## Variables acceptance plans for gate oxide thickness: limits, scaling and the price of an unknown σ

### Premises and dimensional analysis

One gate oxide thickness $X$ is read on each of $n$ silicon wafers. The readings are independent and normal with mean $\mu$ and standard deviation $\sigma$. A wafer is nonconforming when $X<L$. Let $Q(z)$ be the upper tail probability of a standard normal variable, $\varphi$ its density, and $z_p$ the solution of $Q(z_p)=p$. The nonconforming fraction $p$ then obeys

$$\frac{\mu-L}{\sigma}=z_p .$$

The plan shall reject with probability $\alpha$ at the good fraction $p_1$, and accept with probability $\beta$ at the poor fraction $p_2$, where $p_1<p_2<1/2$ and $\alpha,\beta<1/2$ unless stated otherwise.

The lengths $\mu$, $L$ and $\sigma$ enter through differences and ratios, since neither the zero nor the unit of the thickness scale may matter. They therefore form the single group $(\mu-L)/\sigma$, and $n$ and the acceptance constant $k$ are functions of $p_1,p_2,\alpha,\beta$. Write $z_1=z_{p_1}$, $z_2=z_{p_2}$, $\delta=z_1-z_2$ and $A=z_\alpha+z_\beta$. Sample sizes are treated as continuous until the last section.

### Known σ

Accept when $\bar X\ge L+k\sigma$. The acceptance probability is $1-Q[\sqrt n\,(z_p-k)]$, so the two risks require

$$\sqrt n\,(z_1-k)=z_\alpha,\qquad \sqrt n\,(k-z_2)=z_\beta .$$

Adding the equations gives $n$, and dividing them gives $k$:

$$n_\sigma=\frac{A^2}{\delta^2},\qquad k=\frac{z_\alpha z_2+z_\beta z_1}{A}.$$

### Unknown σ

Accept when $\bar X\ge L+ks$, where $s$ is the sample standard deviation with divisor $n-1$. With $S=s/\sigma$ and $Z=\sqrt n(\bar X-\mu)/\sigma$, acceptance means

$$D=kS-\frac{Z}{\sqrt n}\le z_p .$$

For normal readings $S$ and $Z$ are independent, and $S=\sqrt{1+Y}$, where $Y$ has mean 0, variance $2/(n-1)$ and third cumulant $8/(n-1)^2$. Expanding the root gives, to leading order in each deviation,

$$\langle S\rangle=1-\frac1{4n},\qquad \operatorname{var}S=\frac1{2n},\qquad \kappa_3(S)=\frac1{4n^2}.$$

Hence $\operatorname{var}D=V/n$ with $V=1+k^2/2$. Matching the quantiles of $D$ to $z_1$ and $z_2$ at this order leaves $k$ unchanged and gives

$$n_0=\left(1+\frac{k^2}{2}\right)n_\sigma .$$

The next order follows from the Cornish–Fisher expansion at fixed $k,\alpha,\beta$ and large $n$. Let $k_s$ be the corrected constant. The two conditions become

$$z_1=k_s-\frac{k}{4n}+z_\alpha\sqrt{\frac Vn}+\frac{k^3(z_\alpha^2-1)}{24nV},$$

$$z_2=k_s-\frac{k}{4n}-z_\beta\sqrt{\frac Vn}+\frac{k^3(z_\beta^2-1)}{24nV}.$$

Their difference fixes $n$. Their sum with weights $z_\beta/A$ and $z_\alpha/A$ fixes $k_s$:

$$n_s=n_0+\frac{k^3(z_\alpha-z_\beta)A}{12V\delta}+O(1),$$

$$k_s=k+\frac{k}{4n_0}-\frac{k^3(z_\alpha z_\beta-1)}{24n_0V}+O(n_0^{-3/2}).$$

The first correction to $n_s$ vanishes for equal risks.

### Small and large k

For $k\to0$ the price factor $V$ tends to 1, with leading correction $k^2/2$. For large $k$,

$$V=\frac{k^2}{2}\left(1+\frac{2}{k^2}\right).$$

The crossover is $k=\sqrt2$, where $\bar X$ and $ks$ contribute equally to the variance and the leading sample size doubles. It corresponds to a boundary fraction $Q(\sqrt2)=$ 0.0786. Boundary fractions below this value make $ks$ the larger source of variance.

### Close and distant quality levels

Let $h=\ln(p_2/p_1)$ and $m=p_1/\varphi(z_1)$. Expanding $\ln Q(z_1-\delta)-\ln Q(z_1)=h$ gives

$$h=\frac{\delta}{m}-\frac{(1-z_1m)\delta^2}{2m^2}+O(\delta^3).$$

Inversion yields, for $h\to0$,

$$n_\sigma=\frac{A^2}{m^2h^2}\left[1-(1-z_1m)h+O(h^2)\right].$$

Thus $n_\sigma$ diverges as $h^{-2}$, while $k\to z_1$ and the price factor tends to the finite value $1+z_1^2/2$.

At the distant end put $p_2=1/2-\eta$. Then $z_2=\sqrt{2\pi}\,\eta$ to first order, and

$$n_\sigma=\frac{A^2}{z_1^2}\left[1+\frac{2\sqrt{2\pi}\,\eta}{z_1}+O(\eta^2)\right].$$

### Rare defects at a fixed ratio

Now let $p_1\to0$ at fixed $h$. The tail expansion $\ln Q(z)=-z^2/2-\ln(z\sqrt{2\pi})-z^{-2}+\dots$ gives

$$h=z_1\delta-\frac{\delta^2}{2}+\frac{\delta}{z_1}+O(z_1^{-4}),\qquad
\delta=\frac{h}{z_1}\left[1+\frac{h/2-1}{z_1^2}+O(z_1^{-4})\right].$$

Insertion into the two leading sample sizes yields

$$n_\sigma=\frac{A^2}{h^2}\left[z_1^2+2-h+O(z_1^{-2})\right],$$

$$n_0=\frac{A^2}{2h^2}\left[z_1^4+z_1^2\left(4-h-\frac{2z_\alpha h}{A}\right)+O(1)\right].$$

The first correction in $n_s$ adds $(z_\alpha-z_\beta)Az_1^2/(6h)$, which is of the same order as the second term of $n_0$. Since $z_1^2\sim2\ln(1/p_1)$, the known-σ size grows as $\ln(1/p_1)$, the unknown-σ size as $\ln^2(1/p_1)$, and their ratio as $\ln(1/p_1)$.

### Strict and loose risks

For equal risks $\alpha=\beta\to0$, set $\lambda=\ln(1/\alpha)$. The same tail expansion gives

$$n_\sigma=\frac{4}{\delta^2}\left[2\lambda-\ln(4\pi\lambda)+o(1)\right].$$

In the opposite limit let $\beta=1-\alpha-\varepsilon$ at fixed $\alpha$, with $\varepsilon\to0^+$; here $\beta$ may exceed 1/2. Expanding $Q(-z_\alpha+A)=1-\alpha-\varepsilon$ gives $\varepsilon/\varphi(z_\alpha)=A+z_\alpha A^2/2+O(A^3)$, so

$$n_\sigma=\frac{\varepsilon^2}{\varphi(z_\alpha)^2\delta^2}\left[1-\frac{z_\alpha\varepsilon}{\varphi(z_\alpha)}+O(\varepsilon^2)\right].$$

The continuous sample size vanishes because a random decision already attains $\alpha+\beta=1$.

### Narrow and wide thickness distributions

At fixed $p_1$ and $p_2$ the sample size does not depend on $\sigma$. A different scaling appears when the two mean thicknesses $\mu_1$ and $\mu_2$ are fixed instead. Define the lengths

$$\Delta=\mu_1-\mu_2=\sigma\delta,\qquad K=k\sigma=\frac{z_\beta(\mu_1-L)+z_\alpha(\mu_2-L)}{A}.$$

Neither depends on $\sigma$ once the means are fixed. For $\Delta\ll K$ the leading sizes are

$$n_\sigma=\frac{A^2\sigma^2}{\Delta^2},\qquad n_0=\frac{A^2}{\Delta^2}\left(\sigma^2+\frac{K^2}{2}\right).$$

As $\sigma$ decreases, $n_\sigma$ falls as $\sigma^2$, but $n_0$ approaches the floor $A^2K^2/(2\Delta^2)$. For $\sigma\gg K$ the ratio $n_0/n_\sigma$ returns to 1, with correction $K^2/(2\sigma^2)$. The crossover is $\sigma_*=K/\sqrt2$.

Toward small $\sigma$ the unknown-σ curve levels off at its floor, while the known-σ curve keeps falling. The curves show the leading sizes $n_0$ and $n_\sigma$ against $\sigma$ for the gate oxide model below, with $\mu_1=$ 5.006 nm, $\mu_2=$ 4.950 nm, $L=$ 4.8 nm, $\alpha=$ 0.05 and $\beta=$ 0.10 held fixed. At the marked $\sigma_*=$ 0.124 nm, $n_0$ is twice $n_\sigma$, and well above it the two curves merge.

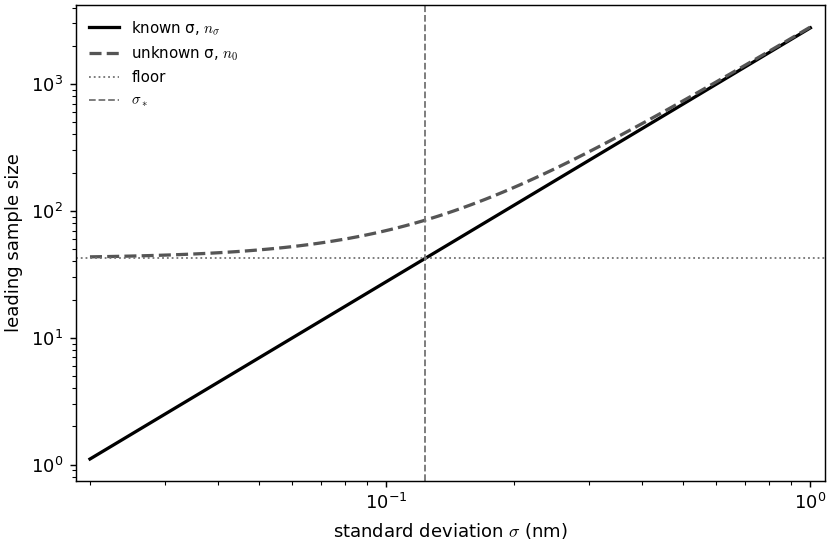

### Numbers for a gate oxide model

The specification sets $L=$ 4.8 nm, $p_1=$ 0.005, $p_2=$ 0.03, $\alpha=$ 0.05 and $\beta=$ 0.10. The model has an assumed $\sigma=$ 0.08 nm; the lengths below are results of this model.

- **Quality levels:** $\mu_1=$ 5.006 nm and $\mu_2=$ 4.950 nm, with $\delta=$ 0.695.
- **Known σ:** $k=$ 2.185 and $n_\sigma=$ 17.7, rounded up to 18 wafers. The lot is accepted when the mean thickness is at least 4.975 nm.
- **Unknown σ:** the price factor is $V=$ 3.39, so $n_0=$ 60.05. The first correction raises this to 60.45, and $k_s=$ 2.192.
- **Integer plan:** rounding up and adding two wafers for the $O(1)$ remainder gives 63 wafers. Integration over the distribution of $S$ gives a rejection risk of 0.0478 at $p_1$ and an acceptance risk of 0.0966 at $p_2$, both within the specification.
- **Limiting forms:** the close-level expansion gives $n_\sigma\approx$ 17.9. The rare-defect expansions give $n_\sigma\approx$ 18.3 and $n_0\approx$ 60.4.
- **Thickness crossover:** $\sigma_*=$ 0.124 nm, above the assumed $\sigma$. At the same two means, the floor for vanishing $\sigma$ is 42.3 wafers in the leading unknown-σ formula.